# When the Nyquist field is not alone

Dear colleague,

The Nyquist dephasing law for your gold line rests on an assumption that is easy to pass over: the thermal voltage noise is taken to be the sole process that separates the phases of a diffusive loop and its time-reversed partner. A stray magnetic field is enough to break it. Below I show where the assumption enters, derive the first correction, and evaluate it for a line with your resistance per length.

## Where the assumption enters

I use SI units and $e>0$. $D$ is the diffusion constant, $R'=R/L$ the resistance per length and $R_\square$ the sheet resistance; all three are taken as independent of the temperature $T$. The noise is classical, with two-sided spectral density $2k_BTR$. The wire is much longer than every length below, and spin-dependent scattering is left out.

Two points of the wire a distance $|x|$ apart are joined by the resistance $R'|x|$. Their voltage difference therefore has the correlator $2k_BTR'|x|\,\delta(s-s')$. Multiplied by $e^2/\hbar^2$ and integrated over time, it gives the variance of the phase between the two paths. A Gaussian phase reduces the interference by the exponential of minus half its variance, so the decay rate at fixed separation is $A|x|$, with

$$A=\frac{e^2k_BTR'}{\hbar^2}.$$

Now comes the self-consistent step. A loop that survives for a time $1/\Gamma$ spreads over $\sqrt{D/\Gamma}$. If the noise acts alone, the rate that ends the loop is the same rate that the noise produces:

$$\Gamma=A\sqrt{D/\Gamma}\quad\Rightarrow\quad \Gamma=\frac1{\tau_N}=\left(\frac{e^2k_BT\sqrt D\,R'}{\hbar^2}\right)^{2/3}.$$

The corresponding length $L_N=\sqrt{D\tau_N}=(D/A)^{1/3}$ scales as $T^{-1/3}$.

In a film, the resistance between two points a distance $\mathbf r$ apart is

$$2R_\square\int\frac{d^2q}{(2\pi)^2}\,\frac{1-\cos\mathbf q\cdot\mathbf r}{q^2}.$$

To logarithmic accuracy, the integral runs from $q=\sqrt{\Gamma/D}$, set by the loop size, to $q=\sqrt{k_BT/\hbar D}$, where the classical description of the field is cut off. This gives

$$\Gamma=\frac{k_BT}{\hbar}\,a\,\Lambda,\qquad a=\frac{e^2R_\square}{2\pi\hbar},\qquad \Lambda=\ln\frac{k_BT}{\hbar\Gamma}.$$

Eliminating $\Gamma$ gives $\Lambda e^{\Lambda}=1/a$, hence $\ln(1/2a)=\Lambda+\ln(\Lambda/2)$. For $a\to0$ the ratio of $\Lambda$ to $\ln(1/2a)=\ln(\pi\hbar/e^2R_\square)$ tends to one. The film result is then

$$\frac{\hbar}{\tau_\varphi}=k_BT\,\frac{e^2R_\square}{2\pi\hbar}\,\ln\frac{\pi\hbar}{e^2R_\square},$$

and its length $\sqrt{D\tau_\varphi}$ scales as $T^{-1/2}$.

Suppose a second, independent process multiplies the interference of a loop of duration $t$ by $e^{-\gamma t}$. It adds $\gamma$ to the right-hand side of both self-consistency equations. It also shortens the loops, and shorter loops sample less noise. Differentiating at $\gamma=0$ gives

$$\frac{d\Gamma}{d\gamma}=\frac23\ \text{(wire)},\qquad \frac{d\Gamma}{d\gamma}=\frac{\Lambda}{1+\Lambda}\ \text{(film)}.$$

Both weights are below one: the rates do not simply add. For the wire, the estimate can be replaced by an average over loops.

## The loop average for the wire

The interference correction to the conductance is proportional to the length

$$\ell=2D\int_0^\infty dt\,\frac{e^{-\gamma t}}{\sqrt{4\pi Dt}}\left\langle \exp\!\left[-A\int_0^t|x(s)-x(t-s)|\,ds\right]\right\rangle,$$

where the average runs over diffusive loops of duration $t$. The normalisation is chosen so that a single exponential decay at rate $\Gamma$ would give $\ell=\sqrt{D/\Gamma}$.

Follow the separation $r(s)=x(s)-x(t-s)$ from $s=0$ to $s=t/2$. It starts at zero because the loop closes, and ends at zero because both paths meet at the midpoint. The two ends move independently apart from these conditions, so $r$ diffuses with constant $2D$ for a time $t/2$. With $u=2s$ this becomes diffusion with constant $D$ for a time $t$, and the integral in the exponent becomes $\int_0^t|r|\,du$.

By the Feynman–Kac formula, $\ell=2D\,G(0)$, where $G$ decays at large $|r|$ and obeys

$$\left(\gamma-D\frac{d^2}{dr^2}+A|r|\right)G(r)=\delta(r).$$

Measured in units of $L_N$, this is Airy's equation on each side of the origin. Matching the jump of the slope, $-2D\,G'(0^+)=1$, fixes the amplitude:

$$\ell=L_N\,f(z),\qquad f(z)=-\frac{\mathrm{Ai}(z)}{\mathrm{Ai}'(z)},\qquad z=\gamma\tau_N.$$

Setting $z=0$ restores the original assumption. The length is then $\kappa L_N$, with $\kappa=f(0)=$ 1.372. The scaling $T^{-1/3}$ is unchanged, and the loop average supplies the prefactor.

## The first correction

Since $\mathrm{Ai}''=z\,\mathrm{Ai}$, differentiating the ratio gives

$$f'(z)=-1+z f(z)^2 .$$

At $z=0$ the slope is $-1$, so

$$\boxed{\;\ell=L_N\left(\kappa-\gamma\tau_N+\tfrac12\kappa^2\gamma^2\tau_N^2+\dots\right)\;}$$

Using $L_N^3=D/A$, the first correction takes the form

$$\delta\ell=-\gamma\tau_NL_N=-\frac{\gamma}{A}=-\frac{\gamma\hbar^2}{e^2k_BTR'} .$$

For a given $\gamma$, the diffusion constant has dropped out. If $\gamma$ does not depend on temperature, the correction grows as $1/T$ on cooling, faster than the length it corrects.

There is a direct reading of the relative change $-\gamma\tau_N/\kappa$. The derivative of $\ln\ell$ with respect to $-\gamma$ is the mean duration of the loops, weighted by their contribution to the interference. At $\gamma=0$ that mean duration is $\tau_N/\kappa$. The correction is the extra rate multiplied by the time for which it can act.

Since $zf^2>0$ for $z>0$, the slope of $f$ lies above $-1$. The linear formula therefore overstates the shortening for every positive $\gamma$.

Expanding the Airy ratio about $\gamma=0$ replaces the full curve by its tangent, and at the next order by a parabola; the figure shows all three as $\ell/L_N$ against $\gamma\tau_N$, with no other parameter to hold fixed. The full curve bends away above the tangent as the extra rate grows, while the second-order curve stays closer to it but lies too high.

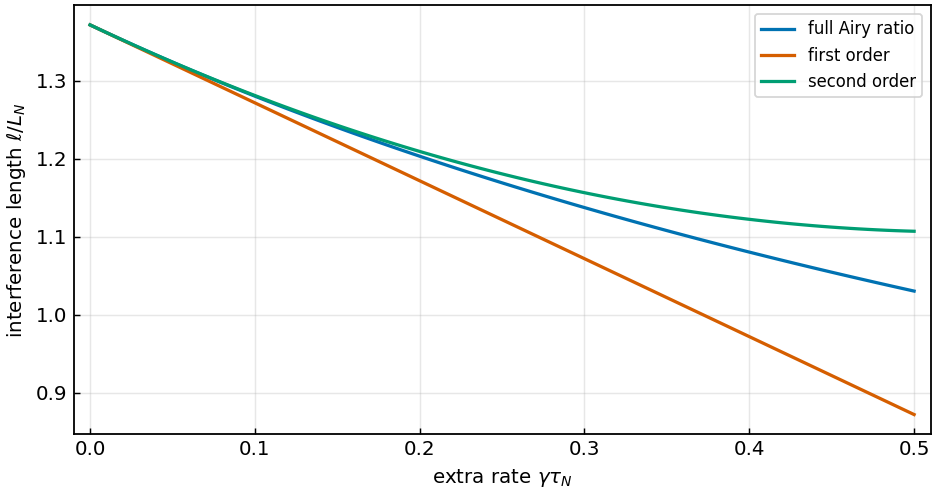

If you convert the length into a rate through $D/\ell^2$, the expansion reads

$$\frac{D}{\ell^2}=\frac{1}{\kappa^2\tau_N}+\frac{2}{\kappa^3}\,\gamma+\dots$$

The weight $2/\kappa^3$ equals 0.775, compared with 2/3 from the self-consistent estimate.

## A stray field as the second process

Take a field $B$ perpendicular to a flat line of width $w$. Let $y$ be the distance from its midline, and choose the vector potential along the line as $-By$. A loop and its reverse then differ in phase by

$$\phi_B=\frac{2eB}{\hbar}\int y\,dx$$

up to a sign. I assume that the mean free path is much shorter than $w$, and that $w$ is much smaller than both $L_N$ and $\sqrt{\hbar/eB}$. A contributing loop then crosses the width many times, its mean $y$ tends to zero, and $\langle y^2\rangle=w^2/12$. The phase variance is $(2eB/\hbar)^2(w^2/12)\,2Dt$. Half of it equals $\gamma t$, so

$$\gamma=\frac{De^2B^2w^2}{3\hbar^2},\qquad \gamma\tau_N=\frac13\left(\frac{eBwL_N}{\hbar}\right)^2 .$$

The expansion parameter is one third of the squared flux through the area $wL_N$, measured in units of $\hbar/e$.

## How large it is in your line

Your resistance per length is 20 Ω per micron. I model the line with an assumed diffusion constant of 100 cm²/s and an assumed width of 100 nm, so the numbers below belong to this model. The chosen stray field is 1 mT.

At 1 K the Nyquist time is 0.627 ns and $L_N$ is 2.50 µm. Without the field, the interference length would be 3.43 µm. The field adds a rate of 7.69 × 10⁷ s⁻¹, and the first correction shortens the length by 121 nm, or 3.5 percent.

The table adds a colder point. "Full" denotes the Airy ratio without expansion. The last column is the local exponent $p=d\ln\ell/d\ln T$ at fixed field. Because $\tau_N\propto T^{-2/3}$, the equation for $f'$ gives

$$p=-\frac13+\frac{2z}{3}\,\frac{1-zf^2}{f}.$$

| $T$ (K) | $\gamma\tau_N$ | First-order shortening (%) | Full shortening (%) | Local exponent $p$ |
|---|---|---|---|---|
| 1 | 0.0482 | 3.52 | 3.36 | -0.311 |
| 0.1 | 0.224 | 16.3 | 13.5 | -0.247 |

Three of the premises can be checked with the same parameters. The ratio $\hbar/(k_BT\tau_N)$, which must be small for classical noise, is 0.026 at the colder point. The ratio $w/L_N$ is 0.040 at the warmer one, and $w/\sqrt{\hbar/eB}$ is 0.12.

## What this means for your analysis

A fit to a pure power law between these two temperatures would give an exponent smaller in magnitude than 1/3, although the Nyquist mechanism is unchanged. The field alone produces that flattening in the model.

Subtracting the whole of $\gamma$ from $D/\ell^2$ would overcorrect. To first order, the amount to subtract is $2\gamma/\kappa^3$. At 1 K, subtracting the whole of $\gamma$ would make the remaining Nyquist rate too small by 2.0 percent.

You can also turn the result into a requirement on the field. For the first-order shortening to stay below a fraction $\eta$,

$$B<\frac{\hbar}{ewL_N}\sqrt{3\kappa\eta}.$$

With $\eta$ equal to 1 percent at 1 K, the model line requires a stray field below 0.53 mT. Since $L_N\propto T^{-1/3}$, the permitted field falls as $T^{1/3}$ on cooling, so the coldest point of your sweep sets the requirement.